# Critical charge of a static node under a rectangular current pulse

## Statement

A storage node of capacitance $C$ is held at its level by a transistor that supplies a constant restoring current $I_p$ whenever the node is displaced. The cell flips when the displacement reaches $V_{\rm trip}$. A rectangular current pulse of amplitude $I_0$ and duration $T$ carries the charge $Q = I_0T$. The cell flips if and only if

$$Q \ge Q_c, \qquad Q_c = C\,V_{\rm trip} + I_p\,T .$$

The critical charge $Q_c$ is the smallest total charge that flips the cell at the given duration $T$. The equivalent threshold for the amplitude is

$$I_c = \frac{Q_c}{T} = I_p + \frac{C\,V_{\rm trip}}{T}.$$

## Model and conventions

The node belongs to a six-transistor SRAM cell and stores a high level at the supply voltage $V_{DD}$. The pulse draws current out of the node, and the conducting pull-up transistor feeds current in. The following conventions and premises hold.

- **Excursion.** With node voltage $V_n$, the excursion is $v = V_{DD} - V_n$. It is zero at rest and positive when the node has been pulled down.
- **Pulse.** The pulse current $i(t)$ is positive when it leaves the node. It equals $I_0$ for $0<t<T$ and zero at other times. The node is at rest, $v=0$, up to $t=0$.
- **Restoring current.** The current $i_r$ is positive when it enters the node. For $v>0$ it equals $I_p>0$. At $v=0$ it balances the pulse as far as it can: $i_r = \min(i, I_p)$.
- **Capacitance.** $C$ is constant, and the other terminals of the node's capacitances stay at fixed potentials until the cell flips.
- **Flip criterion.** The cell flips at the first instant at which $v = V_{\rm trip}$, where $0<V_{\rm trip}<V_{DD}$. Touching the level counts as reaching it.

The pulse, the pull-up transistor and the capacitance carry all the current at the node. Conservation of charge then gives

$$C\,\frac{dv}{dt} = i(t) - i_r(t).$$

To decide whether $V_{\rm trip}$ is reached, this equation is continued as if no flip occurred. The continuation changes nothing before the first arrival at $V_{\rm trip}$, so it gives the correct answer to whether that arrival takes place.

## First derivation: the waveform of the excursion

This route solves the node equation interval by interval and reads off the highest point of the solution.

**Weak pulse, $I_0 \le I_p$.** At $v=0$ the transistor supplies $i_r = I_0$, so the net current is zero. An excursion cannot start, because at any $v>0$ the slope would be $(I_0-I_p)/C \le 0$ during the pulse and $-I_p/C<0$ after it. Hence $v=0$ at all times and the cell keeps its state. The charge obeys $Q = I_0T \le I_pT < Q_c$, in agreement with the statement.

**Strong pulse, $I_0 > I_p$.** At the start of the pulse the restoring current is at its limit $I_p$, and the net current $I_0-I_p$ is positive. The excursion therefore leaves zero at once. With $v(0)=0$, integration gives

$$v(t) = \frac{1}{C}\int_0^t (I_0-I_p)\,dt' = \frac{(I_0-I_p)\,t}{C}, \qquad 0\le t\le T.$$

After the pulse, $i=0$ while the transistor still supplies $I_p$. Starting from $v(T)$,

$$v(t) = \frac{(I_0-I_p)\,T}{C} - \frac{I_p\,(t-T)}{C}.$$

This expression falls to zero at

$$t_0 = T + \frac{(I_0-I_p)T}{I_p} = \frac{I_0T}{I_p} = \frac{Q}{I_p},$$

and the node then remains at rest. The excursion rises up to $t=T$ and falls afterwards, so its maximum is

$$v_{\max} = v(T) = \frac{(I_0-I_p)\,T}{C} = \frac{Q-I_pT}{C}.$$

The excursion is continuous and begins at zero. It reaches $V_{\rm trip}$ if and only if $v_{\max}\ge V_{\rm trip}$, which means

$$Q - I_pT \ge C\,V_{\rm trip}
\quad\Longleftrightarrow\quad
Q \ge C\,V_{\rm trip}+I_pT .$$

This proves the statement. $\blacksquare$

## Second derivation: the best window of charge

This route leaves the waveform unsolved. It compares the charge that a pulse delivers in a time window with the charge that the transistor can return in the same window. The first part holds for any integrable pulse $i(t)\ge 0$ that starts from rest.

For a window from $s$ to $t$, let

$$Q(s,t)=\int_s^t i(t')\,dt' .$$

**Claim.** At every time $t$,

$$C\,v(t) = \max_{s\le t}\,\bigl[\,Q(s,t) - I_p\,(t-s)\,\bigr].$$

**Lower bound.** Charge conservation over the window reads

$$C\,v(t) = C\,v(s) + Q(s,t) - \int_s^t i_r\,dt'.$$

Since $v(s)\ge 0$ and $i_r\le I_p$, it follows that

$$C\,v(t)\ge Q(s,t)-I_p(t-s)$$

for each choice of $s$.

**Equality for one window.** Let $s_0$ be the last time not later than $t$ at which $v=0$. It exists because $v$ is continuous and the node was at rest before the pulse. If $s_0=t$, both sides of the desired equality are zero. Otherwise $v>0$ between $s_0$ and $t$, so the transistor supplies $I_p$ throughout, and charge conservation gives

$$C\,v(t) = Q(s_0,t) - I_p(t-s_0).$$

The lower bound is thus attained at $s=s_0$, and the claim is proved.

**Flip criterion in terms of windows.** The cell flips if and only if some window satisfies

$$Q(s,t) \ge C\,V_{\rm trip} + I_p\,(t-s).$$

**Application to the rectangle.** A window of length $w$ overlaps the pulse for a time of at most $\min(w,T)$, and a window that starts with the pulse attains this overlap. The largest net charge for a window of length $w$ is therefore

$$G(w) = I_0\min(w,T) - I_p\,w .$$

For $w\ge T$, $G$ decreases with slope $-I_p$. For $w\le T$, it is the straight line $(I_0-I_p)w$, whose larger end value lies at $w=0$ or at $w=T$. Hence

$$\max_{w\ge0} G(w) = \max\bigl[\,0,\ (I_0-I_p)\,T\,\bigr].$$

Because $C\,V_{\rm trip}>0$, the zero cannot satisfy the flip criterion. The condition that remains is $(I_0-I_p)T\ge C\,V_{\rm trip}$, or

$$I_0T \ge C\,V_{\rm trip}+I_pT .$$

This proves the statement a second time. $\blacksquare$

## What each route assumes

Both routes use conservation of charge at the node, a constant $C$, a start from rest and a flip at the first arrival at $V_{\rm trip}$. They differ in what they require of the pulse and of the transistor.

| | Waveform route | Window route |
|---|---|---|
| Pulse | constant amplitude, so that each interval has a constant slope | integrable and non-negative; the rectangle enters in the last step |
| Restoring current | the stated law, used to construct $v(t)$ | the bound $i_r\le I_p$ for one direction, and $i_r=I_p$ at $v>0$ for the other |
| Output | the full excursion, its peak and its return time | the peak condition, without the waveform |

The two directions of the window argument can be used separately when the restoring current varies.

- **Restoring current at most $I_p$.** Suppose $i_r\le I_p$ for $0\le v\le V_{\rm trip}$. If the level has not been reached before $T$, the window from $0$ to $T$ gives $C\,v(T)\ge Q-I_pT$. A charge $Q\ge C\,V_{\rm trip}+I_pT$ is then sufficient for a flip, and the formula is an upper bound on the critical charge.
- **Restoring current at least $I_p$.** Suppose $i_r\ge I_p$ for $0<v\le V_{\rm trip}$. At the first arrival at $V_{\rm trip}$, the window since the last zero gives $C\,V_{\rm trip}\le Q(s_0,t)-I_p(t-s_0)\le (I_0-I_p)T$. The same charge is then necessary, and the formula is a lower bound.

A restoring current proportional to the excursion illustrates the first case. Let $i_r = I_p\,v/V_{\rm trip}$ up to the trip level, and define

$$\tau = \frac{C\,V_{\rm trip}}{I_p}.$$

During the pulse the node equation has the solution

$$v(t)=V_{\rm trip}\,\frac{I_0}{I_p}\left(1-e^{-t/\tau}\right).$$

It rises until $T$, and the excursion decays afterwards. Setting $v(T)=V_{\rm trip}$ gives the critical charge

$$Q_{\rm lin} = \frac{I_p\,T}{1-e^{-T/\tau}} .$$

With $x=T/\tau>0$, the inequality $e^{x}>1+x$ gives $(1+x)e^{-x}<1$. Hence $x<(1+x)(1-e^{-x})$, and division by $1-e^{-x}$ followed by multiplication by $C\,V_{\rm trip}$ yields $Q_{\rm lin}<C\,V_{\rm trip}+I_pT$, as the bound requires.

## Consequences

**Where the charge goes.** At threshold, $C\,V_{\rm trip}$ is the change of charge on the capacitance at the end of the pulse. The remainder $I_pT$ has been replaced by the transistor during the pulse. In terms of $\tau$,

$$\frac{Q_c}{C\,V_{\rm trip}} = 1+\frac{T}{\tau}.$$

The time $\tau$ is also the time in which $I_p$ returns the node from $V_{\rm trip}$ to rest once the pulse is off. The two contributions are equal at $T=\tau$.

**Charge delivered before the flip.** If $I_0>I_c$, the trip level is reached at

$$t_* = \frac{C\,V_{\rm trip}}{I_0-I_p} < T .$$

The charge delivered by then is

$$I_0t_* = C\,V_{\rm trip}+I_p\,t_* < Q_c .$$

This does not contradict the threshold. $Q_c$ refers to the total charge of a pulse of fixed duration $T$, and such a pulse carries $I_0T>Q_c$.

**A pulse split in two.** Let the rectangle be divided into two halves of duration $T/2$ and amplitude $I_0>I_p$, separated by a gap $g$. A window gains net charge when it is extended over a part where the pulse is on, and loses it when extended over a part where the pulse is off. The best window therefore covers one half or both halves with the gap. The two flip conditions are

$$\tfrac12(I_0-I_p)T\ge C\,V_{\rm trip}
\quad\text{or}\quad
I_0T-I_p(T+g)\ge C\,V_{\rm trip}.$$

With $Q=I_0T$ as the total charge of both halves, the threshold is

$$Q_{c,2} = \min\bigl[\,2\,C\,V_{\rm trip}+I_pT,\ \ C\,V_{\rm trip}+I_p(T+g)\,\bigr].$$

It grows with the gap until $g=\tau$. Beyond that gap, one half must reach the trip level without help from the other.

## Worked example

The model cell has a node capacitance of 1 fF, a supply of 1.0 V and a pulse duration of 10 ps. The trip excursion is assumed to be 0.5 V and the restoring current is assumed to be 30 µA. The results below belong to this model cell.

1. The capacitive part is $C\,V_{\rm trip}$ = 0.500 fC.
2. The restoring part is $I_pT$ = 0.300 fC.
3. Their sum is $Q_c$ = 0.800 fC, or 4990 elementary charges.
4. The threshold amplitude is $I_c$ = 80 µA.
5. The restoring time is $\tau$ = 16.7 ps.

The same cell has the following thresholds at other durations.

| $T$ (ps) | $Q_c$ (fC) | $I_c$ (µA) |
|---|---|---|
| 1 | 0.530 | 530 |
| 10 | 0.800 | 80 |
| 100 | 3.50 | 35 |

A longer pulse needs more charge but less amplitude, as the signs of $dQ_c/dT=I_p$ and $dI_c/dT=-C\,V_{\rm trip}/T^2$ show.

**A charge between the two limits.** A pulse of 0.7 fC exceeds $C\,V_{\rm trip}$ but stays below $Q_c$ for the duration of 10 ps. Its peak excursion is $(Q-I_pT)/C$ = 0.400 V, and the cell keeps its state. The same charge flips the cell if it arrives within

$$T\le\frac{Q-C\,V_{\rm trip}}{I_p},$$

which here is 6.67 ps.

**A proportional restoring current.** If the transistor current instead rises in proportion to the excursion and reaches the assumed 30 µA at the trip level, the critical charge is $Q_{\rm lin}$ = 0.665 fC. It lies below $Q_c$, in accordance with the upper bound.

The bound $Q_{\rm lin}<C\,V_{\rm trip}+I_pT$ is illustrated by plotting both critical charges against the pulse duration, with $C$ = 1 fF, $V_{\rm trip}$ = 0.5 V and $I_p$ = 30 µA held fixed. For short pulses both start from the capacitive part $C\,V_{\rm trip}$. For long pulses $Q_{\rm lin}$ approaches the restoring part $I_pT$, while $Q_c$ stays above that part by the constant amount $C\,V_{\rm trip}$.

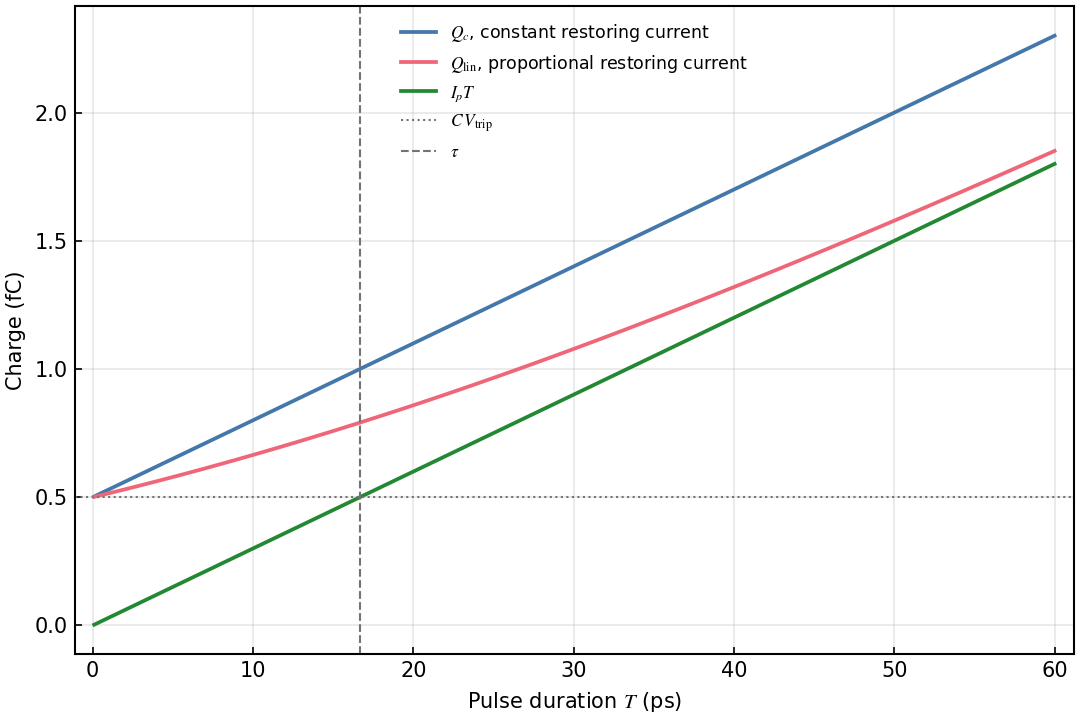

**A split pulse.** With a gap of 10 ps between the two halves, the threshold for their total charge is $Q_{c,2}$ = 1.10 fC. The gap is shorter than $\tau$, so the increase over $Q_c$ equals $I_pg$ = 0.300 fC, the charge that the transistor returns during the gap.